# Margin comments on the harmonic duty-cycle law for DRAM retention

$$\frac1t=\frac{D}{t_{\rm dyn}}+\frac{1-D}{t_{\rm stat}}$$

## 1. What is being averaged

The storage node of a one-transistor cell has capacitance $C$ and is written to a high level $V_{DD}$. It may lose a voltage $\Delta V$ before the stored bit counts as lost, so the charge budget is $Q_c=C\,\Delta V$. Retention time is the time from the write until the lost charge reaches $Q_c$. Leakage currents are counted positive when they lower the node.

The bitline alternates between two states. In the static state it rests at its precharge level and the node leaks $I_{\rm stat}$. In the dynamic state it is held at 0 V and the node leaks $I_{\rm dyn}\ge I_{\rm stat}>0$. Both currents are constant, and switching between them is instantaneous. Staying in one state throughout gives

$$t_{\rm stat}=\frac{Q_c}{I_{\rm stat}},\qquad t_{\rm dyn}=\frac{Q_c}{I_{\rm dyn}} .$$

If the dynamic state fills a fraction $D$ of the window from write to failure, the lost charge is

$$Q_c=t\,[D\,I_{\rm dyn}+(1-D)\,I_{\rm stat}] .$$

Division by $Q_c\,t$ gives the law. Currents add with time weights, and retention is inversely proportional to current; hence the harmonic mean.

## 2. Counting the dimensionless groups

Let the bitline pattern repeat with period $T$. The quantities $t,\,Q_c,\,I_{\rm stat},\,I_{\rm dyn},\,T,\,D$ involve two independent dimensions, charge and time. Four groups remain:

$$\frac{t}{t_{\rm stat}},\qquad r=\frac{I_{\rm dyn}}{I_{\rm stat}}=\frac{t_{\rm stat}}{t_{\rm dyn}},\qquad D,\qquad \frac{T}{t_{\rm stat}} .$$

The position of the write within the period adds a fifth group, a phase. The law contains neither the period nor the phase; comment 6 derives the condition for this.

Dimensional analysis leaves a function of $D$ and $r$. The charge balance goes further and merges them into one variable:

$$\frac{t}{t_{\rm stat}}=\frac1{1+x},\qquad x=D\,(r-1) .$$

The budget $Q_c$ multiplies $t_{\rm stat}$ and $t_{\rm dyn}$ alike and cancels from $r$. Doubling $C$ or $\Delta V$ at fixed currents therefore doubles $t$ and leaves every crossover in $D$ where it was.

## 3. "Small $D$" means small $x$

For $x<1$ the geometric series gives

$$t=t_{\rm stat}\,(1-x+x^2-\dots) .$$

The error of the linear formula has a closed form. Since $(1-x)(1+x)=1-x^2$, the estimate $t_{\rm stat}(1-x)$ lies below $t$ by the fraction $x^2$ of $t$. Keeping this fraction below $\varepsilon$ requires $D<\sqrt{\varepsilon}/(r-1)$. The condition $D\ll1$ does not suffice, because $r$ may be large.

For $x>1$ the expansion runs in the other direction:

$$t=\frac{t_{\rm stat}}{x}\left(1-\frac1x+\dots\right),\qquad \frac{t_{\rm stat}}{x}=\frac{1}{D\,(1/t_{\rm dyn}-1/t_{\rm stat})} .$$

The remaining corners follow from the same formula.

- **$D$ near 1.** With $y=1-D$, $t=t_{\rm dyn}\,[1+y(1-1/r)+\dots]$. The coefficient lies between 0 and 1 for every $r\ge1$, so here $y\ll1$ does suffice.
- **$r$ near 1.** $t=t_{\rm stat}\,[1-D(r-1)+\dots]$ for every $D$, and the two states become indistinguishable.
- **$r$ large at fixed $D>0$ and fixed $t_{\rm dyn}$.** $t=\dfrac{t_{\rm dyn}}{D}\left[1-\dfrac{1-D}{D\,r}+\dots\right]$. The static state then serves as a pause, and the dynamic time must add up to $t_{\rm dyn}$.

The limits $D\to0$ and $r\to\infty$ do not commute at fixed $t_{\rm stat}$. Taking $D\to0$ first gives $t_{\rm stat}$; taking $r\to\infty$ first gives 0. Along the path $D=x/(r-1)$ with fixed $x$, the result is $t_{\rm stat}/(1+x)$.

## 4. Two crossovers that are easily confused

**Half the static retention.** Setting $x=1$ gives

$$D_{1/2}=\frac1{r-1} .$$

This lies in the interval $0\le D\le1$ if $r\ge2$. For $r<2$ even permanent dynamic operation leaves more than half of $t_{\rm stat}$.

**Equal shares of the lost charge.** The two states remove equal charges when $D\,I_{\rm dyn}=(1-D)\,I_{\rm stat}$, so

$$D_{\rm eq}=\frac1{r+1},\qquad t(D_{\rm eq})=t_{\rm stat}\,\frac{r+1}{2r} .$$

At equal shares the retention is thus still above half of $t_{\rm stat}$. The reason is that the dynamic state displaces static time, and the static loss of that time is saved. The ratio $D_{\rm eq}/D_{1/2}=(r-1)/(r+1)$ tends to 1 for large $r$, where the two definitions merge.

A design tolerance gives a third mark. If retention may fall to $(1-\varepsilon)\,t_{\rm stat}$, the allowed duty is

$$D_\varepsilon=\frac{\varepsilon}{(1-\varepsilon)(r-1)} ,$$

provided that this value does not exceed 1.

## 5. Where $r$ comes from at half-$V_{DD}$ precharge

The ratio $r$ needs a leakage model. Let the access transistor be n-channel, with its gate held at a fixed off level and with all voltages referred to its body. Two currents drain the node: a junction current $I_j$, taken as independent of voltage, and a subthreshold current to the bitline. With thermal voltage $\phi=k_BT_{\rm abs}/q$, bitline voltage $V_B$ and node voltage $V_N$, the latter is modelled as

$$I_{\rm sub}=I_0\left(e^{-V_B/\phi}-e^{-V_N/\phi}\right) .$$

Drain-induced barrier lowering is left out of the model. The second exponential is dropped under the premise $V_N-V_B\gg\phi$, which makes the current constant as the node decays. With $\rho=I_0/I_j$ and $u=V_B/\phi$ at the precharge level,

$$I_{\rm dyn}=I_j(1+\rho),\qquad I_{\rm stat}=I_j(1+\rho e^{-u}),\qquad r=\frac{1+\rho}{1+\rho e^{-u}} .$$

The regimes of the precharge level are as follows.

- **Small $u$.** With $s=\rho/(1+\rho)$, $r=1+s\,u+s\left(s-\tfrac12\right)u^2+\dots$. A bitline precharged near 0 V gives no protection.
- **Large $u$.** $r-1=\rho\,[1-(1+\rho)e^{-u}+\dots]$. The ratio saturates, because the junction current remains after the subthreshold path has closed.
- **Crossover.** For $\rho>1$ the two static currents are equal at $V_B^*=\phi\ln\rho$, where $r-1=(\rho-1)/2$. Above $V_B^*$ a higher precharge level gains little, since the static current can fall by less than a further factor of 2.

The other parameter of the model is $\rho$. For small $\rho$, $r-1=\rho(1-e^{-u})(1-\rho e^{-u}+\dots)$, so a junction-dominated cell hardly senses the duty cycle. In the saturated regime $D_{1/2}\to1/\rho=I_j/I_0$: the crossover duty is the ratio of junction to subthreshold current.

## 6. How fast must the bitline alternate?

Let $A(\tau)$ be the dynamic time accumulated up to time $\tau$ after the write, and put $\delta=A(t_f)-D\,t_f$ at the true failure time $t_f$. The charge balance is

$$1=\frac{A(t_f)}{t_{\rm dyn}}+\frac{t_f-A(t_f)}{t_{\rm stat}}=\frac{t_f}{t}+\kappa\,\delta,\qquad \kappa=\frac1{t_{\rm dyn}}-\frac1{t_{\rm stat}} ,$$

where $t$ is the harmonic value. Hence $t_f=t\,(1-\kappa\delta)$.

If the period starts with its dynamic part, $A-D\tau$ rises from 0 to $D(1-D)T$ and returns to 0. For any other starting phase $\delta$ is a difference of two values of this sawtooth. Therefore

$$\left|\frac{t_f}{t}-1\right|\le \kappa\,D(1-D)\,T .$$

The deviation vanishes when failure falls after a whole number of periods, and it vanishes for every phase as $T\to0$.

**The opposite limit.** Let $DT\ge t_{\rm dyn}$ and $(1-D)T\ge t_{\rm stat}$, and let the write fall at a random, uniformly distributed phase. Most simply, the cell fails in the state in which it was written. Otherwise the state ends at a time $z$ after the write, before failure. A write in the dynamic state with $z<t_{\rm dyn}$ lasts $z+(1-z/t_{\rm dyn})\,t_{\rm stat}$; a write in the static state with $z<t_{\rm stat}$ lasts $z+(1-z/t_{\rm stat})\,t_{\rm dyn}$. Integration over $z$ gives the mean

$$\langle t_f\rangle=D\,t_{\rm dyn}+(1-D)\,t_{\rm stat}-\frac{(t_{\rm stat}-t_{\rm dyn})^2}{2T} .$$

For $T\to\infty$ this is the arithmetic mean. The two means thus belong to two limits of one problem: harmonic for fast alternation, arithmetic for slow. Their ratio is

$$\frac{t_{\rm arith}}{t}=1+D(1-D)\,\frac{(r-1)^2}{r} .$$

**The crossover period.** The slow-limit formula, extrapolated to shorter $T$, reaches the harmonic value at

$$T_\times=\frac12\left(\frac{t_{\rm dyn}}{D}+\frac{t_{\rm stat}}{1-D}\right) .$$

This is the average of the two periods at which the conditions of the slow limit begin to hold. It serves as a scale between the limits.

## 7. If the currents depend on the node voltage

Let $a(q)$ and $b(q)$ be the dynamic and static currents at remaining charge $q$, both positive. For fast alternation the mean current is $w=Da+(1-D)b$, and all integrals run over the same budget:

$$t_w=\int\frac{dq}{w},\qquad t_{\rm dyn}=\int\frac{dq}{a},\qquad t_{\rm stat}=\int\frac{dq}{b} .$$

The Cauchy–Schwarz inequality gives

$$\int\frac{a}{w^2}\,dq\ \ge\ \frac{t_w^2}{t_{\rm dyn}},\qquad \int\frac{b}{w^2}\,dq\ \ge\ \frac{t_w^2}{t_{\rm stat}} .$$

Multiply by $D$ and $1-D$ and add. The left side becomes $\int dq/w=t_w$, so

$$\frac1{t_w}\ \ge\ \frac{D}{t_{\rm dyn}}+\frac{1-D}{t_{\rm stat}} .$$

The harmonic value is an upper bound on retention. Equality holds if $a$ is proportional to $b$. The law therefore needs a common voltage dependence, and constancy is a special case of it.

A model example shows the gap. In scaled units let $q$ fall from 2 to 1, with $a=q$, $b=1$ and $D=1/2$. Then $t_{\rm dyn}=\ln2$, $t_{\rm stat}=1$ and $t_w=2\ln(3/2)$, which is 0.9904 of the harmonic value.

## 8. Numbers for an idle array

Consider a model array at 358 K with $V_{DD}=$ 1.1 V and bitlines precharged to $V_{DD}/2$. It is idle except for refresh. Each bitline serves 511 other rows, each refreshed once per 64 ms. Every such refresh holds the bitline at 0 V for 40 ns, on the premise that all the other cells store a low level. The duty is

$$D=\frac{N\tau_p}{t_{\rm ref}}=\ 3.19 × 10⁻⁴ ,$$

where $N$ is the number of other rows, $\tau_p$ the pulse length and $t_{\rm ref}$ the refresh interval.

The cell parameters are assumed: $C=$ 10 fF, $\Delta V=$ 0.2 V and $I_j=$ 1 fA. Three cells differ in their assumed subthreshold amplitude $I_0$. The retention $t$ is that of a row whose own refresh is suspended while the other rows continue at the stated interval. The last column uses the tolerance $\varepsilon=$ 0.1.

| Cell | $I_0$ (fA) | $r$ | $t_{\rm dyn}$ (ms) | $D_{1/2}$ | $x$ | $t$ (s) | $D_\varepsilon$ |
|---|---|---|---|---|---|---|---|
| A | 2 | 3.00 | 667 | 0.500 | 6.39 × 10⁻⁴ | 1.999 | 0.0556 |
| B | 50 | 51.0 | 39.2 | 0.0200 | 0.0160 | 1.969 | 0.00222 |
| C | 4000 | 4000 | 0.500 | 2.50 × 10⁻⁴ | 1.28 | 0.8781 | 2.78 × 10⁻⁵ |

The static retention of cell C is 2.000 s. Its duty lies beyond the crossover, so retention falls below half of this value although $D$ is near 0. The linear formula $t_{\rm stat}(1-x)$ would give a negative time here.

Retention falls to half its static value at a duty of 2.50 × 10⁻⁴ in cell C, but only at 0.500 in cell A. The curves show the harmonic law for $t$ against $D$, with $C=$ 10 fF, $\Delta V=$ 0.2 V, $I_j=$ 1 fA, the temperature of 358 K and the precharge level $V_{DD}/2=$ 0.550 V held fixed, so that the cells differ only in $I_0$. At the duty of the idle array, marked by the vertical line, cells A and B are still close to their static retention, while cell C is already below half of it.

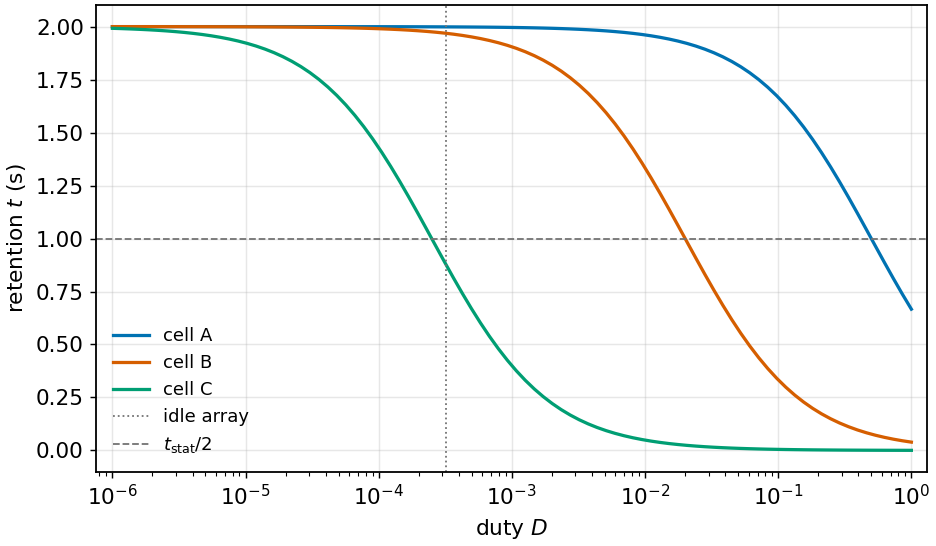

**Checking the leakage premises.** In cell C the static subthreshold current is 7.23 × 10⁻⁵ of the junction current. The crossover precharge level is $V_B^*=$ 0.256 V, below the applied 0.550 V, so $r$ is in its saturated regime. At the end of the budget the dropped reverse term is 1.18 × 10⁻⁵ of the forward term in the static state.

**Checking the period.** If the refresh pulses come in one burst per interval, $T=t_{\rm ref}$. For cell C the bound of comment 6 then limits the relative deviation to 0.0409. If the pulses are spread evenly, $T=t_{\rm ref}/N$ and the bound drops to 8.00 × 10⁻⁵. The crossover period for cell C is 1.78 s, above the refresh interval.

## 9. Fixed duty or fixed number of pulses?

The table holds $D$ fixed. A different question is how far the refresh interval of the whole array can be stretched. The interval then equals $t$, and each other row contributes one pulse per window, so $D=N\tau_p/t$ depends on the answer. Insertion into the law gives

$$1=\frac{t}{t_{\rm stat}}+N\tau_p\left(\frac1{t_{\rm dyn}}-\frac1{t_{\rm stat}}\right)
\quad\Longrightarrow\quad
t=t_{\rm stat}-N\tau_p\,(r-1) .$$

The hyperbola has become a straight line in $N\tau_p$, with no higher corrections. The requirement $D\le1$ reads $N\tau_p\le t_{\rm dyn}$. Since the window contains a whole set of pulses, their placement within it does not matter.

For cell C the longest common interval is 1.918 s, against 0.8781 s at fixed duty. The difference lies in the pulse count: a suspended row in an otherwise regularly refreshed array receives 7010 pulses on average before it fails, while a row in the stretched array receives 511. A statement of retention at small $D$ therefore has to say which quantity is held fixed, the duty or the number of pulses per window.